# Composition limit on the CuPt order parameter

## Statement

Let Ga$_{1-x}$In$_x$As have the zinc blende structure, and let its cation sites be divided into alternate (111) planes, called A and B, with equally many sites in each class. Let the In fraction be $x+S/2$ on the A planes and $x-S/2$ on the B planes. Then

$$|S|\le S_{\max}(x)=2\min(x,\,1-x)=1-|1-2x| .$$

The limit is attained at every composition. Complete order, $|S|=1$, is possible if and only if $x=1/2$.

For a Ga$_{1-x}$In$_x$As layer with $x=$ 0.53 on InP, the largest order parameter is 0.94. At this limit the A planes have an In fraction of 1.0 and the B planes one of 0.060. The substrate does not enter, because the statement concerns the cation sites of the layer.

| In fraction $x$ | $S_{\max}$ | In fraction on A | In fraction on B |
|---|---|---|---|
| 1/4 | 1/2 | 1/2 | 0 |
| 1/2 | 1 | 1 | 0 |
| 0.53 | 0.94 | 1.0 | 0.060 |
| 3/4 | 1/2 | 1 | 1/2 |

Below $x=1/2$ the limit is set by In: the B planes have none left to give. Above $x=1/2$ it is set by Ga: the A planes have none left to give.

## Conventions

With a cation at the origin and $a$ the cubic lattice parameter, the cation sites are

$$\mathbf R=\tfrac a2(l,m,n),\qquad l+m+n \text{ even}.$$

The integer $q=(l+m+n)/2$ numbers the (111) planes. Planes with even $q$ are A, and planes with odd $q$ are B. The sign $\sigma=(-1)^q$ is therefore $+1$ on A and $-1$ on B. It is also a plane wave:

$$\sigma(\mathbf R)=e^{i\mathbf k\cdot\mathbf R},\qquad \mathbf k=\frac{2\pi}{a}\left(\tfrac12,\tfrac12,\tfrac12\right),$$

since $\mathbf k\cdot\mathbf R=\pi(l+m+n)/2=\pi q$. The other three {111} families follow by rotating the axes, so the same limit holds for each of them.

Each class has $M$ sites. The occupation number $n_j$ is 1 if site $j$ holds In and 0 if it holds Ga. The plane occupations are

$$p_A=\frac1M\sum_{j\in A}n_j,\qquad p_B=\frac1M\sum_{j\in B}n_j .$$

Composition and order parameter are then

$$x=\frac{p_A+p_B}{2},\qquad S=p_A-p_B .$$

Solving these two equations gives back $p_A=x+S/2$ and $p_B=x-S/2$. Exchanging the names A and B changes the sign of $S$ and leaves $x$ unchanged. A positive $S$ means that the A planes are the In-rich ones.

## First derivation: counting atoms on the planes

**Necessity.** Each $n_j$ is 0 or 1, so the averages $p_A$ and $p_B$ lie between 0 and 1. Written in terms of $x$ and $S$, the four bounds are

$$
\begin{aligned}
p_B\ge 0 &\;\Rightarrow\; S\le 2x,\\
p_A\le 1 &\;\Rightarrow\; S\le 2(1-x),\\
p_A\ge 0 &\;\Rightarrow\; S\ge -2x,\\
p_B\le 1 &\;\Rightarrow\; S\ge -2(1-x).
\end{aligned}
$$

The first two lines give $S\le 2\min(x,1-x)$. The last two give $-S\le 2\min(x,1-x)$. Together they are the stated limit on $|S|$.

The bounds $p\ge0$ express that the number of In atoms cannot be negative. The bounds $p\le1$ express that the number of Ga atoms, $M(1-p)$, cannot be negative. Both species are needed: for $x>1/2$ the Ga condition is the stronger one, because $2(1-x)<2x$.

**Attainment.** Let the crystal contain $N$ In atoms on its $2M$ cation sites, so that $x=N/(2M)$. Fill the A sites with In first.

- If $N\le M$, all In atoms fit on A. Then $p_A=N/M=2x$ and $p_B=0$, so $S=2x$.
- If $N>M$, the A sites are full and $N-M$ atoms go to B. Then $p_A=1$ and $p_B=(N-M)/M=2x-1$, so $S=2(1-x)$.

In both cases $S=2\min(x,1-x)$. The limit is thus reached in every finite crystal that meets the premises.

**Values below the limit.** Exchange one In atom on A with one Ga atom on B. This lowers $p_A$ by $1/M$ and raises $p_B$ by $1/M$, so $S$ falls by $2/M$ at constant $x$. Repeated exchanges take $S$ from $S_{\max}$ to $-S_{\max}$ in these steps. As $M\to\infty$ the steps shrink to zero, and the attainable values fill the whole interval.

**Complete order.** If $|S|=1$, the limit requires $2x\ge1$ and $2(1-x)\ge1$. These two conditions leave $x=1/2$. Conversely, at $x=1/2$ the construction above gives $p_A=1$ and $p_B=0$, hence $S=1$. This proves the equivalence.

## Second derivation: a partition function with a staggered bias

This route does not start from bounds on the plane occupations. It sums over all arrangements of In and Ga, and compares one term with the sum.

**The sum.** Introduce two real, dimensionless parameters: $\lambda$, which couples to the number of In atoms, and $b>0$, which favours In on A over In on B. Define

$$Z(\lambda,b)=\sum_{\{n_j\}}\exp\Big(\lambda\sum_j n_j+b\sum_j\sigma_jn_j\Big).$$

The sum runs over all $2^{2M}$ arrangements. The exponent is a sum over sites, so $Z$ is a product of one factor per site. An A site contributes $1+e^{\lambda+b}$ and a B site $1+e^{\lambda-b}$:

$$Z=\left[(1+e^{\lambda+b})(1+e^{\lambda-b})\right]^M .$$

**The bound.** For an arrangement with composition $x$ and order parameter $S$,

$$\sum_jn_j=2Mx,\qquad \sum_j\sigma_jn_j=MS .$$

Its term in $Z$ is $\exp[M(2x\lambda+bS)]$. All terms are positive, so this one cannot exceed $Z$. Taking logarithms and dividing by $M$ gives

$$2x\lambda+bS\le\ln(1+e^{\lambda+b})+\ln(1+e^{\lambda-b}).$$

This holds for every $\lambda$ and every $b>0$. Two choices of $\lambda$ suffice.

*Choice $\lambda=-b$.* The right side becomes $\ln2+\ln(1+e^{-2b})$, which is at most $2\ln2$. Hence

$$S\le 2x+\frac{2\ln2}{b}.$$

*Choice $\lambda=b$.* The right side becomes $\ln(1+e^{2b})+\ln2$. Since $\ln(1+e^{2b})=2b+\ln(1+e^{-2b})$, it is at most $2b+2\ln2$. Hence

$$S\le 2(1-x)+\frac{2\ln2}{b}.$$

The arrangement does not depend on $b$, so $b$ may be made arbitrarily large. The last terms vanish in this limit, and

$$S\le2\min(x,1-x).$$

Exchanging the names A and B gives the same bound for $-S$.

**Attainment.** Now use the terms of $Z$ as statistical weights, and let $p_A$, $p_B$, $x$ and $S$ stand for mean values. The ratio of In to Ga weights on a site gives

$$\frac{p_A}{1-p_A}=e^{\lambda+b},\qquad \frac{p_B}{1-p_B}=e^{\lambda-b}.$$

As $\lambda$ runs from $-\infty$ to $\infty$ at fixed $b$, the sum $p_A+p_B$ rises continuously from 0 to 2. Every mean composition $0<x<1$ is therefore reached by some $\lambda$. Dividing the two ratios eliminates $\lambda$:

$$\frac{p_A(1-p_B)}{p_B(1-p_A)}=e^{2b}.$$

Insert $p_A=x+S/2$ and $p_B=x-S/2$. The products are

$$p_A(1-p_B)=x(1-x)+\frac S2+\frac{S^2}4,$$

$$p_B(1-p_A)=x(1-x)-\frac S2+\frac{S^2}4 .$$

Collecting terms gives

$$(e^{2b}-1)\left[x(1-x)+\frac{S^2}{4}\right]=(e^{2b}+1)\frac S2 .$$

Division by $(e^{2b}-1)/4$, with $(e^{2b}+1)/(e^{2b}-1)=\coth b$, yields the quadratic equation

$$S^2-2S\coth b+4x(1-x)=0 .$$

Its larger root is at least $\coth b$, which exceeds 1. The bound just proved is linear in $x$ and $S$ on each of its two branches, so it also holds for mean values and gives $S\le1$. The smaller root is therefore the solution:

$$S(x,b)=\coth b-\sqrt{\coth^2b-4x(1-x)} .$$

For $b\to\infty$, $\coth b\to1$, and

$$S\to1-\sqrt{1-4x(1-x)}=1-\sqrt{(1-2x)^2}=1-|1-2x|=2\min(x,1-x).$$

The mean order parameter comes as close to the bound as desired, so no smaller limit can hold for the plane occupations. For $b\to0$, $\coth b\to\infty$ and $S\to0$. Since $S(x,b)$ is continuous in $b$, all values between 0 and the limit occur.

**Complete order.** At $x=1/2$ the formula reduces to

$$S(\tfrac12,b)=\coth b-\frac1{\sinh b}=\tanh\frac b2,$$

which tends to 1. At any other composition the limit is $1-|1-2x|<1$. The second route thus also singles out $x=1/2$.

## What each route assumes

Both routes share these premises:

- every cation site holds one atom, either In or Ga;
- the A and B classes have equally many sites;
- $x$ and $S$ refer to the same set of sites.

**The first route** uses nothing further. It contains no energy, temperature or growth mechanism. Its construction proves attainment in a finite crystal, atom by atom.

**The second route** uses nothing further for the bound. There $\lambda$ and $b$ are auxiliary parameters, and the arrangement under study need not be in equilibrium. Attainment is proved for mean values in the limit $b\to\infty$. If $S(x,b)$ is to describe a physical layer at finite $b$, two more premises are needed: sites are occupied independently of one another, and In and Ga exchange between the classes in equilibrium.

The first premise can be relaxed. Let a fraction $v$ of the sites in each class be vacant, and count $x$ per cation site. The condition $p\le1$ then becomes $p\le1-v$. The algebra of the first route gives

$$|S|\le2\min(x,\,1-v-x).$$

## Finite bias in a model layer

Let an In atom have energy $-\Delta/2$ on A and $+\Delta/2$ on B, relative to Ga on the same site. Exchanging In on B with Ga on A then lowers the energy by $\Delta$. The Boltzmann factors give

$$b=\frac{\Delta}{2k_BT}.$$

Take $x=$ 0.53, $T=$ 873 K and an assumed exchange energy $\Delta=$ 0.3 eV. The bias is $b=$ 1.99, and the formula for $S(x,b)$ gives $S=$ 0.754. This is a fraction 0.802 of the composition limit. The values of $b$ and $S$ belong to the model, since they rest on the assumed $\Delta$.

The calculation separates two causes of incomplete order. The difference between 1 and $S_{\max}$ comes from composition and remains at every bias. The difference between $S_{\max}$ and $S(x,b)$ comes from thermal exchange and vanishes as $b\to\infty$.

Two straight lines, the In bound $2x$ and the Ga bound $2(1-x)$, cross at $x=1/2$ and $S=1$; the lower line at each composition is $S_{\max}$, and the parts above the crossing cannot be reached. The curves below them show the model's $S(x,b)$ against composition at $T=$ 873 K for two exchange energies $\Delta$, and the larger $\Delta$ brings the order closer to the limit.

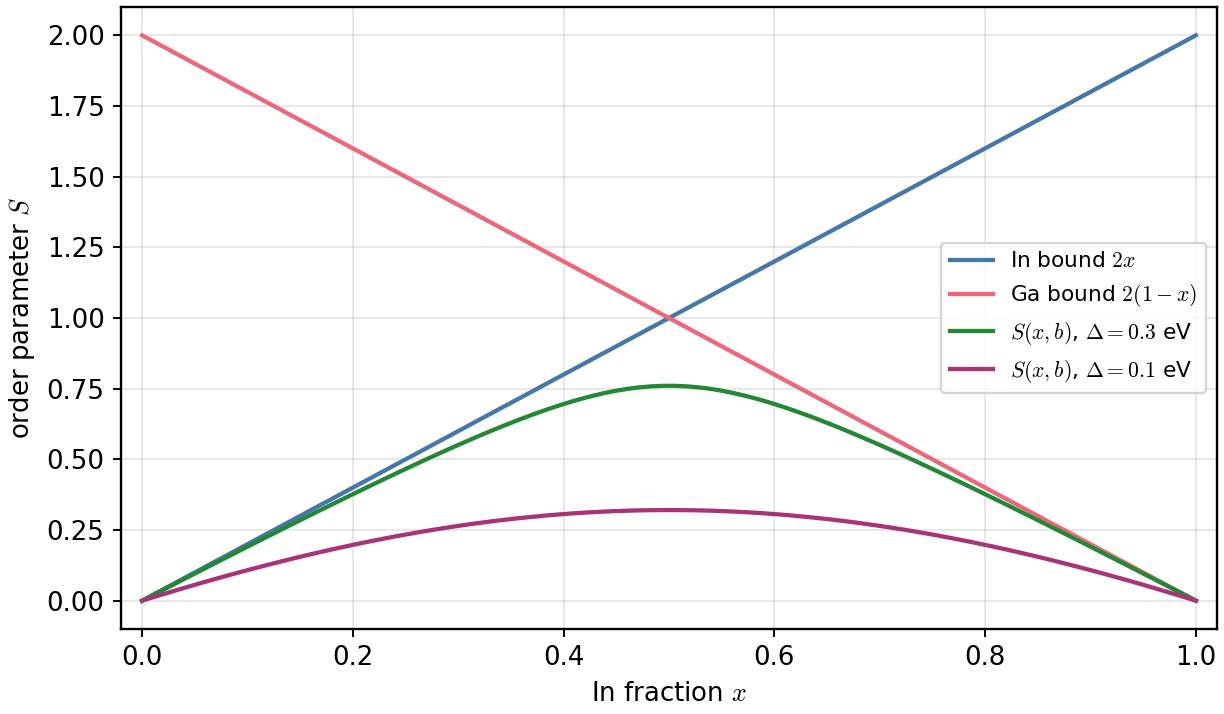

## Disorder that remains at the limit

For $x>1/2$, maximal order fills the A planes with In. The remaining $N-M$ In atoms may occupy any of the $M$ sites on B. The number of arrangements is

$$W=\binom{M}{N-M},\qquad \frac{N-M}{M}=2x-1 .$$

Stirling's formula for large $M$ gives the configurational entropy per cation site,

$$\frac{s}{k_B}=\frac{\ln W}{2M}\to-\frac12\left[f\ln f+(1-f)\ln(1-f)\right],\qquad f=2x-1 .$$

At $x=$ 0.53 this is 0.113. If all arrangements at this composition are allowed, the same counting over $2M$ sites gives $-x\ln x-(1-x)\ln(1-x)=$ 0.691. Maximal CuPt order therefore retains a fraction 0.164 of the random-alloy entropy. The entropy at the limit vanishes for $x\to1/2$, where $f\to0$.

## Layers with composition modulation

Let a layer consist of domains $d$ with cation-site fractions $w_d$, compositions $x_d$ and order parameters $S_d$. Each domain meets the premises above. Then $|S_d|\le2x_d$ and $|S_d|\le2(1-x_d)$. Averaging each inequality gives

$$\sum_dw_d|S_d|\le2\min(x,1-x),\qquad x=\sum_dw_dx_d .$$

Composition modulation can raise the order in some domains, but it cannot raise the mean of $|S_d|$ above the limit for the mean composition.

The limit is also reached by a mixture. Let a fraction $w$ of the sites belong to completely ordered domains with composition 1/2, and let the rest be InAs. The In balance is

$$\frac w2+(1-w)=x\quad\Rightarrow\quad w=2(1-x).$$

For $x=$ 0.53, $w=$ 0.94. The mean of $|S_d|$ is $w$, the same as in a uniform layer at maximal order.

The mean square is different. Since $|S_d|\le1$,

$$\sum_dw_dS_d^2\le\sum_dw_d|S_d|\le S_{\max}(x).$$

The root-mean-square order parameter can thus be as large as $\sqrt{S_{\max}}$, and the mixture attains this value. At $x=$ 0.53 it is 0.970, compared with 0.94 for a uniform layer.

## Superlattice reflections

Consider kinematic scattering from atoms on undisplaced zinc blende sites, with scattering factors $f_{\rm In}$, $f_{\rm Ga}$ and $f_{\rm As}$. Let the scattering vector be $\mathbf k$ plus a reciprocal lattice vector of the face-centred cubic lattice. The phase factor at a cation site is then $\sigma$, and the cation amplitude is

$$\sum_j\sigma_j\left[f_{\rm Ga}+n_j(f_{\rm In}-f_{\rm Ga})\right]=MS\,(f_{\rm In}-f_{\rm Ga}).$$

The term in $f_{\rm Ga}$ cancels because the two classes have equally many sites. The As atoms are displaced from the cations by one fixed vector. Their amplitude is a common phase factor times $f_{\rm As}\sum_j\sigma_j$, which is zero for the same reason.

The intensity is proportional to $S^2$. In a uniform layer with $x=$ 0.53, it is at most a fraction 0.884 of the intensity for complete order with the same $M$ and scattering factors. If the layer consists of domains whose integrated intensities add, each proportional to the domain's number of sites times $S_d^2$, the corresponding limit is the bound on the mean square, 0.94.

## Checking a reported value

Solved for composition, the limit reads

$$\frac{|S|}2\le x\le1-\frac{|S|}2 .$$

Suppose an evaluation returns $S=$ 0.96 for a layer with $x=$ 0.53 ± 0.005. A uniform layer with this $S$ needs an In fraction between 0.48 and 0.52. The lowest composition within the stated uncertainty is 0.525, which lies above this interval. If $S=$ 0.96 is taken as exact and $x$ lies within the stated uncertainty, the reading is incompatible with a uniform layer.

If the same reading is the root mean square over domains, it must be compared with $\sqrt{S_{\max}}=$ 0.970. It lies below this value, so the composition limit does not exclude it. The verdict depends on which average the evaluation delivers.